\section*{Optimum segmentation of a hierarchical bitline}

\subsection*{Statement}

A column of $M$ cells is divided into $s$ equal local segments. One selector transistor joins each segment to a common global bitline, and during a read the selector of the addressed segment conducts while the others are off. The capacitance seen by the addressed cell is
\begin{equation}
C(s)=C_g+\frac{C_l}{s}+sC_j .
\label{eq:cap}
\end{equation}
Here $C_l$ is the capacitance of all local segments together. $C_j$ is the capacitance that each selector puts on the global line, whether it conducts or not. $C_g$ collects everything on the read node that does not depend on $s$: the global wire, and the channel and local-side diffusion of the conducting selector.

Write $r=C_l/C_j$ and let $1\le r\le M^2$. With $s$ treated as continuous between $1$ and $M$, the read signal has its greatest magnitude at
\begin{equation}
s^*=\sqrt{r}=\sqrt{\frac{C_l}{C_j}},\qquad
C(s^*)=C_g+2\sqrt{C_lC_j}.
\label{eq:opt}
\end{equation}
If $M$ is a power of two, so that equal segments require $s$ to be a power of two as well, a best choice is
\begin{equation}
s_2=2^{p},\qquad p=\left\lceil \log_4\frac{r}{2}\right\rceil .
\label{eq:pow}
\end{equation}
More segments therefore raise the signal up to the optimum and lower it beyond.

\subsection*{Premises and sign convention}

\begin{itemize}
\item All capacitances are independent of voltage and lead to nodes of fixed potential.
\item Local capacitance is proportional to the number of cells on a segment.
\item A selector that is off isolates its segment from the global line.
\item The addressed segment and the global line are joined and precharged to $V_P$ before the wordline rises. The precharge source is then disconnected.
\item The cell, of capacitance $C_s$ and stored voltage $V_C$, shares its charge completely with the read node. No charge is lost or injected.
\item The sense amplifier has no input capacitance and is inactive during the sharing.
\end{itemize}
The signal $\Delta V$ is the final voltage of the read node minus $V_P$. It is positive for $V_C>V_P$ and negative for $V_C<V_P$.

\subsection*{Column used for the numbers}

The model column has $M=$ 1024 cells and planar selector transistors. Its electrical parameters are assumed:

\begin{center}
\begin{tabular}{ll}
local capacitance per cell, $c_b$ & 0.08 fF\\
global-line load per selector, $C_j$ & 0.3 fF\\
part independent of $s$, $C_g$ & 20 fF\\
cell capacitance, $C_s$ & 10 fF\\
stored voltage, $V_C$ & 1 V\\
precharge voltage, $V_P$ & 0.5 V
\end{tabular}
\end{center}

The total local capacitance is $C_l=Mc_b=$ 81.9 fF, and the ratio is $r=$ 273. Equation (\ref{eq:opt}) gives $s^*=$ 16.5 and $C(s^*)=$ 29.9 fF. Equation (\ref{eq:pow}) gives $s_2=$ 16 segments of 64 cells each, with a capacitance of 29.9 fF and a signal of 125 mV. These results belong to the model column.

\subsection*{Wrong attempt: one cell per segment}

\textbf{This attempt is wrong, and so is its answer.} It claims that the signal rises with every added segment, so that the best column has $s=M$.

The argument runs as follows. The addressed cell reaches the global line through one selector. One selector therefore loads the line, and the capacitance seen by the cell is
\begin{equation}
C_w(s)=C_g+\frac{C_l}{s}+C_j \qquad\mbox{(wrong)} .
\label{eq:wrong}
\end{equation}
Its derivative is
\begin{equation}
\frac{dC_w}{ds}=-\frac{C_l}{s^2}<0 .
\label{eq:wrongder}
\end{equation}
The capacitance falls at every step, and a smaller capacitance gives a larger signal. The number of segments should thus be as large as the column permits, which is one segment for each cell:
\begin{equation}
s_w=M,\qquad C_w(M)=C_g+c_b+C_j \qquad\mbox{(wrong)} .
\label{eq:wronganswer}
\end{equation}
For the model column the attempt arrives at 1024 segments, a capacitance of 20.4 fF and a signal of 165 mV.

\subsection*{Symptom}

The claimed total is smaller than one of its parts. In the proposed column, $M$ selectors have a diffusion on the global line. Capacitances from one node to fixed potentials add, so these diffusions alone contribute
\begin{equation}
MC_j = \mbox{307 fF} .
\label{eq:symptom}
\end{equation}
The attempt states 20.4 fF for the whole node. A sum of positive capacitances cannot be smaller than one of its terms, so the answer contradicts the structure that it proposes.

The same symptom appears without numbers. Treat (\ref{eq:wrong}) as a function of $s$ and let $s$ grow at fixed $C_l$, $C_g$ and $C_j$. Then
\begin{equation}
\lim_{s\to\infty}C_w(s)=C_g+C_j ,
\label{eq:limit}
\end{equation}
which is finite, while the number of diffusions attached to the node grows without bound. A formula that respects the addition of capacitances has to diverge in this limit.

\subsection*{The faulty line}

The fault lies in (\ref{eq:wrong}), in its last term. The derivative (\ref{eq:wrongder}) is correct for the function written there, and the conclusion (\ref{eq:wronganswer}) follows from it.

The attempt confuses the path of the signal with the load on the node. The path from the cell passes through one selector. The load comes from every device whose terminal is connected to the global line. Turning a selector off removes the local segment behind it, but leaves its global-side diffusion in place. The last term must therefore be $sC_j$. The error in the capacitance is
\begin{equation}
C(s)-C_w(s)=(s-1)C_j .
\label{eq:caperror}
\end{equation}
It vanishes for one segment and grows in proportion to the number of added segments. The wrong formula thus agrees with the correct one at $s=1$ and departs from it in the direction in which the attempt searches for its optimum.

\subsection*{Mended derivation}

\paragraph{Capacitance of the read node.}
Equation (\ref{eq:cap}) is a sum over everything connected to the addressed cell. The addressed segment carries $M/s$ of the $M$ cells, so it contributes $C_l/s$. The other $s-1$ segments are isolated and contribute nothing. Each of the $s$ selectors contributes $C_j$ on its global side, together $sC_j$. One selector conducts for every value of $s$, so the capacitance of its channel and local-side diffusion belongs to $C_g$. Adding these parts to the global wire gives (\ref{eq:cap}).

\paragraph{Signal.}
The signal is
\begin{equation}
\Delta V(s)=(V_C-V_P)\,\frac{C_s}{C_s+C(s)} .
\label{eq:signal}
\end{equation}
To prove it, let $V_f$ be the common voltage after sharing. Conservation of charge requires
\begin{equation}
C_sV_C+C(s)V_P=\left[C_s+C(s)\right]V_f .
\label{eq:charge}
\end{equation}
Subtracting $[C_s+C(s)]V_P$ from both sides leaves $C_s(V_C-V_P)$ on the left and $[C_s+C(s)](V_f-V_P)$ on the right. Division by $C_s+C(s)$ gives (\ref{eq:signal}).

For fixed $C_s$ and $V_C\neq V_P$, the magnitude of (\ref{eq:signal}) decreases as $C(s)$ increases. The greatest signal and the smallest capacitance therefore occur at the same $s$. This holds for either stored state, and the position of the optimum depends on neither $C_s$ nor $C_g$.

\paragraph{Continuous optimum.}
The capacitance exceeds its minimum by a perfect square:
\begin{equation}
C(s)=C_g+2\sqrt{C_lC_j}
+\left(\sqrt{\frac{C_l}{s}}-\sqrt{sC_j}\right)^2 .
\label{eq:square}
\end{equation}
Expansion of the square gives $C_l/s+sC_j-2\sqrt{C_lC_j}$, which restores (\ref{eq:cap}). The square is zero when $C_l/s=sC_j$, that is, at $s=\sqrt{C_l/C_j}$, and positive at every other positive $s$. The condition $1\le r\le M^2$ places this point between $1$ and $M$. This proves (\ref{eq:opt}).

At the optimum the capacitance $C_l/s$ of the addressed segment equals the total global-side load $sC_j$ of the selectors. Each of these two parts is $\sqrt{C_lC_j}$, which is 4.96 fF in the model column.

\paragraph{Cost of a wrong segment count.}
If the count misses the optimum by a factor $k$, so that $s=ks^*$, substitution in (\ref{eq:cap}) gives
\begin{equation}
C(ks^*)=C_g+\left(k+\frac{1}{k}\right)\sqrt{C_lC_j} .
\label{eq:factor}
\end{equation}
The expression is unchanged when $k$ is replaced by $1/k$. Too many segments by a given factor cost as much signal as too few by the same factor.

\paragraph{Whole numbers.}
Adding one segment changes the capacitance by
\begin{equation}
C(s+1)-C(s)=C_j-\frac{C_l}{s(s+1)} .
\label{eq:step}
\end{equation}
This is negative while $s(s+1)<r$ and positive once $s(s+1)>r$. A best whole number therefore satisfies $s(s-1)\le r\le s(s+1)$. The largest whole number that obeys the left inequality is
\begin{equation}
s_1=\left\lfloor\frac{1+\sqrt{1+4r}}{2}\right\rfloor ,
\label{eq:integer}
\end{equation}
and it obeys the right inequality too, because $s_1+1$ violates the left one. In the model column $s_1=$ 17. This does not divide $M=2^{10}$, whose divisors are powers of two, so it does not give equal segments.

Doubling the number of segments changes the capacitance by
\begin{equation}
C(2s)-C(s)=sC_j-\frac{C_l}{2s} .
\label{eq:double}
\end{equation}
Doubling helps while $2s^2<r$. Starting from $s=1$, it stops at the first $s=2^p$ with $2\cdot4^p\ge r$, or $p\ge\log_4(r/2)$. For $r\ge1$ the smallest such whole number is not negative, and for $r\le M^2$ it does not exceed $\log_2M$. This proves (\ref{eq:pow}). In case of equality, $s_2$ and $2s_2$ give the same signal.

\subsection*{Size of the error}

In the model column the wrong attempt chooses 64 times as many segments as the correct rule. At its own choice it overstates the signal by a factor of 11.1. The table compares the correct capacitance and signal with those of the attempt, whose capacitance follows from (\ref{eq:caperror}).

\begin{center}
\begin{tabular}{rrrrr}
$s$ & $C$ (fF) & $\Delta V$ (mV) & $C_w$ (fF), wrong & $\Delta V_w$ (mV), wrong\\
\hline
1 & 102 & 44.6 & 102 & 44.6\\
4 & 41.7 & 96.7 & 40.8 & 98.5\\
16 & 29.9 & 125 & 25.4 & 141\\
64 & 40.5 & 99.0 & 21.6 & 158\\
256 & 97.1 & 46.7 & 20.6 & 163\\
1024 & 327 & 14.8 & 20.4 & 165
\end{tabular}
\end{center}

Three differences follow.

\begin{enumerate}
\item \emph{Prediction against outcome.} A column built with 1024 segments delivers 14.8 mV instead of the promised 165 mV. The missing capacitance is $(M-1)C_j=$ 307 fF.
\item \emph{Wrong design against correct design.} The column with $s_2$ segments delivers 125 mV, which is 8.45 times the signal of the column with one cell per segment.
\item \emph{Promise against bound.} By (\ref{eq:square}), no segment count gives more than 125 mV. The promised signal lies above this bound.
\end{enumerate}

\paragraph{Comparison with an undivided column.}
The wrong design is also worse than no segmentation. Let the undivided column have its cells directly on one line of capacitance $C_l$, without selectors or a global wire. The hierarchical column gives the larger signal when $C(s)<C_l$. Multiplication by $s$ turns this into
\begin{equation}
C_js^2-(C_l-C_g)s+C_l<0 .
\label{eq:quadratic}
\end{equation}
If $C_l-C_g>2\sqrt{C_lC_j}$, the inequality holds between the two positive roots
\begin{equation}
s_\pm=\frac{C_l-C_g\pm\sqrt{(C_l-C_g)^2-4C_lC_j}}{2C_j} .
\label{eq:roots}
\end{equation}
The model column satisfies this condition, with $s_-=$ 1.33 and $s_+=$ 205. Among powers of two, segmentation therefore raises the signal from $s=2$ to $s=$ 128 and lowers it from $s=$ 256 onward. The undivided column delivers 54.4 mV, more than the column of single-cell segments.

How long does adding segments keep raising the signal? The plot shows the correct signal $\Delta V$ and the wrong attempt's $\Delta V_w$ against $s$, treated as continuous, with $C_l=$ 81.9 fF, $C_j=$ 0.3 fF, $C_g=$ 20 fF, $C_s=$ 10 fF, $V_C=$ 1 V and $V_P=$ 0.5 V held fixed. The correct signal peaks at $s^*$ and exceeds that of the undivided column only between $s_-$ and $s_+$, while the wrong curve rises all the way to $s=M$.

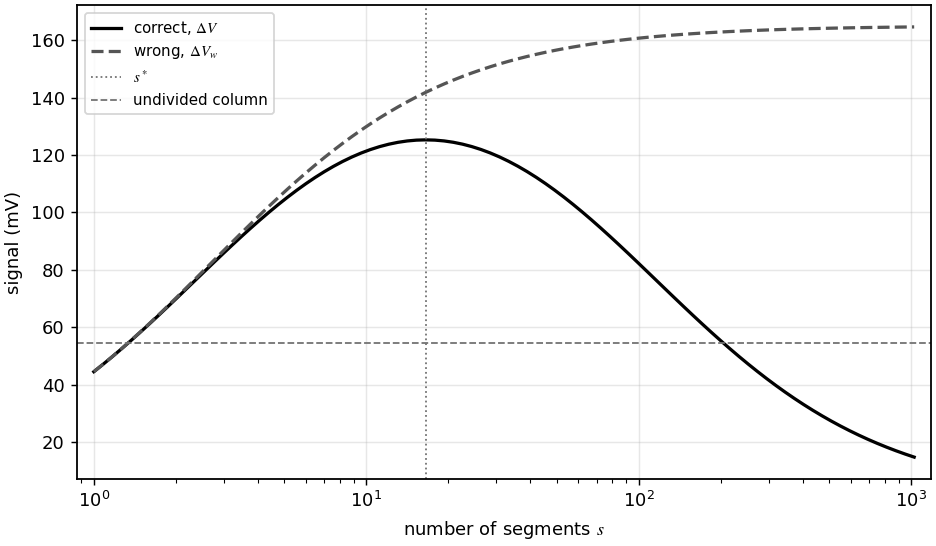

\subsection*{Effect of the selector width}

Wider planar selectors call for fewer segments. Let the load of a selector be proportional to its channel width $W$, so that $C_j=\kappa W$ with constant $\kappa$, and hold $C_g$ and $C_l$ fixed. Then (\ref{eq:opt}) becomes
\begin{equation}
s^*=\sqrt{\frac{C_l}{\kappa W}},\qquad
C(s^*)-C_g=2\sqrt{C_l\kappa W}.
\label{eq:width}
\end{equation}
A selector four times as wide halves $s^*$ and doubles the part of the minimum capacitance that exceeds $C_g$. It also lowers $\log_4(r/2)$ by one, and hence halves $s_2$, as long as the new ratio $r/4$ is at least $1$. In the model column the best power of two falls from 16 to 8, and the signal falls from 125 mV to 100 mV. Keeping the old number of segments with the wider selectors would give 92.0 mV, so the old count is no longer the best after this fourfold widening.